## Appendix: The sheet assumption in spreading-conductance profiling

### Conventions and the ideal result

An arsenic-implanted n-type layer in p-type silicon is bevelled and contacted by two equal circular probes of radius $a$, whose centres are a distance $S$ apart. The depth $x$ is measured from the original surface. For a bevel angle $\theta$ and a distance $\ell$ from the bevel edge, $x=\ell\sin\theta$. The line joining the probes is parallel to the bevel edge, so both probes stand at the same $x$.

The premises are:

- the junction at depth $d$ passes no current;
- the contacts are equipotential and have no interface resistance;
- the layer extends laterally without limit, and its thickness is taken as constant across the current pattern;
- $S\gg a$.

The conductance of the sheet left below depth $x$ is

$$G(x)=\int_x^d\frac{dx'}{\rho(x')} .$$

Let a current $I$ enter at one probe and leave at the other. If the potential is uniform over the depth of the layer, the field on the line between the probes, at distance $r$ from the first centre, is

$$E(r)=\frac{I}{2\pi G}\left(\frac1r+\frac1{S-r}\right).$$

Integration from $r=a$ to $r=S-a$ gives the voltage $(I/\pi G)\ln[(S-a)/a]$. For $S\gg a$ the measured resistance is therefore

$$R=\frac{L}{\pi G},\qquad L=\ln\frac Sa .$$

Since $dG/dx=-1/\rho(x)$,

$$\frac1{\rho(x)}=-\frac{L}{\pi}\,\frac{d}{dx}\!\left(\frac1R\right).$$

### Where the assumption enters

The assumption examined here is that the potential is uniform over depth right up to the rim of each probe. It lets the current start at $r=a$ as a purely lateral flow. Under the stated contact conditions, however, the current enters through the contacted face and has to turn from vertical to lateral near the rim. The turning adds a voltage drop that $R=L/(\pi G)$ omits.

To find this drop, take a layer of uniform resistivity $\rho$ and remaining thickness $t=d-x$, with $t\ll a$. Then $G=t/\rho$. The correction is sought to first order in $t/a$, with the other premises kept.

### The drop at a contact rim

Near the rim, let $u=r-a$ be the outward distance and $z$ the depth below the contacted face. The turning region has a width of order $t$. In it, the curvature term $(1/r)\,\partial\phi/\partial r$ of Laplace's equation is smaller than the second derivatives by a factor of order $t/a$. To the order sought, the problem is planar: a strip $0<z<t$ with an equipotential at $z=0$, $u<0$, and insulating faces elsewhere.

Its solution is the real part $h$ of the analytic function

$$f=\frac{2t}{\pi}\,\operatorname{arcosh}\exp\!\left[\frac{\pi(u+iz)}{2t}\right].$$

The boundary conditions follow directly:

- On the contact, the exponential lies between 0 and 1, so $f$ is imaginary and $h=0$.
- On the free part of the upper face, the exponential is real and exceeds 1, so $\operatorname{Im}f=0$.
- On the lower face, the exponential is $i$ times a positive number, so $\operatorname{Im}f=t$.

A constant imaginary part means that no current crosses the face. The difference $t$ between the two constants is the total flux of $\nabla h$ along the strip. A current $K$ per unit length of rim thus gives the potential $\phi=V-(\rho K/t)\,h$, where $V$ is the contact potential.

For large $s$, $\operatorname{arcosh}s\to\ln(2s)$. Far outside the rim, therefore,

$$h\to u+\delta,\qquad \delta=\frac{2\ln2}{\pi}\,t .$$

The same length follows from a depth average. For $u>0$ both faces are insulating, so the average of $h$ over $z$ has zero second derivative in $u$ and equals $u+\delta$ down to $u=0$. There $h=(2t/\pi)\operatorname{arsinh}\sqrt{\sin(\pi z/2t)}$, and its average over the thickness is $\delta$.

### Corrected resistance and slope

At the rim $K=I/(2\pi a)$. The length $\delta$ therefore adds the voltage $\rho I\delta/(2\pi a t)$ at each probe. With two probes,

$$R=\frac{\rho L}{\pi t}+\frac{2\ln2}{\pi^2}\,\frac{\rho}{a}.$$

The second term does not depend on $t$: to this order, turning the current costs a fixed series resistance. Its ratio to the sheet term is

$$\varepsilon(x)=\frac{2\ln2}{\pi}\,\frac{d-x}{aL}.$$

Let $\rho_{\rm app}$ be the resistivity that the ideal slope formula returns from this $R$. Differentiation at constant $\rho$ gives

$$\frac1{\rho_{\rm app}}=-\frac L\pi\frac{d}{dx}\!\left(\frac1R\right)=\frac1\rho\,\frac1{(1+\varepsilon)^2}.$$

To first order,

$$\frac{\rho_{\rm app}}{\rho}=1+2\varepsilon(x),\qquad
\frac1\rho=-\bigl[1+2\varepsilon(x)\bigr]\frac L\pi\frac{d}{dx}\!\left(\frac1R\right).$$

The relative error of the resistivity is twice that of the resistance. The factor 2 arises because $\varepsilon$ is proportional to $t$: the conductance lost at the rims grows as $t^2$, and its derivative carries the factor 2.

### Size in the implanted layer

The layer has $d=$ 200 nm. The model assumes a contact radius $a=$ 1000 nm, a ratio $S/a=$ 30 and a uniform resistivity of 0.001 Ω cm. With the full layer under the probes, the sheet term is 54.1 Ω and the two rims together add 1.40 Ω. The assumed resistivity sets these two resistances but cancels from their ratio $\varepsilon$.

| Depth $x$ (nm) | Remaining thickness (nm) | Excess in $R$, $\varepsilon$ (%) | Excess in $\rho_{\rm app}$, $2\varepsilon$ (%) |
|---:|---:|---:|---:|
| 0 | 200 | 2.59 | 5.19 |
| 50 | 150 | 1.95 | 3.89 |
| 100 | 100 | 1.30 | 2.59 |
| 150 | 50 | 0.649 | 1.30 |

The first-order error is largest at the original surface and falls linearly to zero at the junction. The ideal formula thus turns the flat resistivity profile of the model into one that declines with depth, by 5.19 % of $\rho$ over the whole layer. The factor $1+2\varepsilon(x)$ removes this slope to first order and needs $d$, $a$ and $S$ as its inputs.

The same expression sets a contact size. If the surface error is to equal a permitted value $\eta$ with $S/a$ unchanged, the first-order result requires

$$a=\frac{4\ln2}{\pi}\,\frac{d}{L\,\eta}.$$

For $\eta=$ 1 % this layer needs a radius of 5190 nm. At fixed $S/a$, halving the error requires doubling both the radius and the separation of the probes.

How closely does the ideal formula reproduce the flat profile as the probes are enlarged? The first-order ratio $\rho_{\rm app}/\rho=1+2\varepsilon(x)$ is plotted against depth for $a=$ 1000 nm and for radii twice and four times as large, with $d=$ 200 nm and $S/a=$ 30 held fixed. Each doubling halves the excess at every depth, and all three lines reach the true value at the junction.

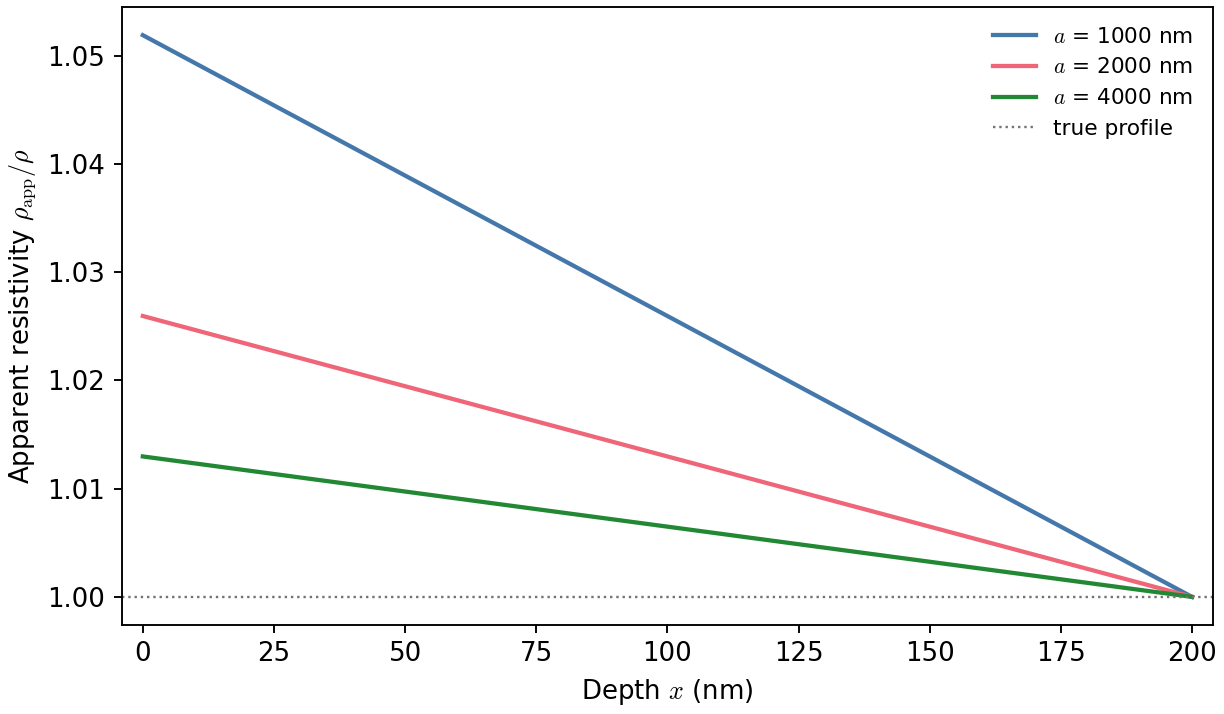

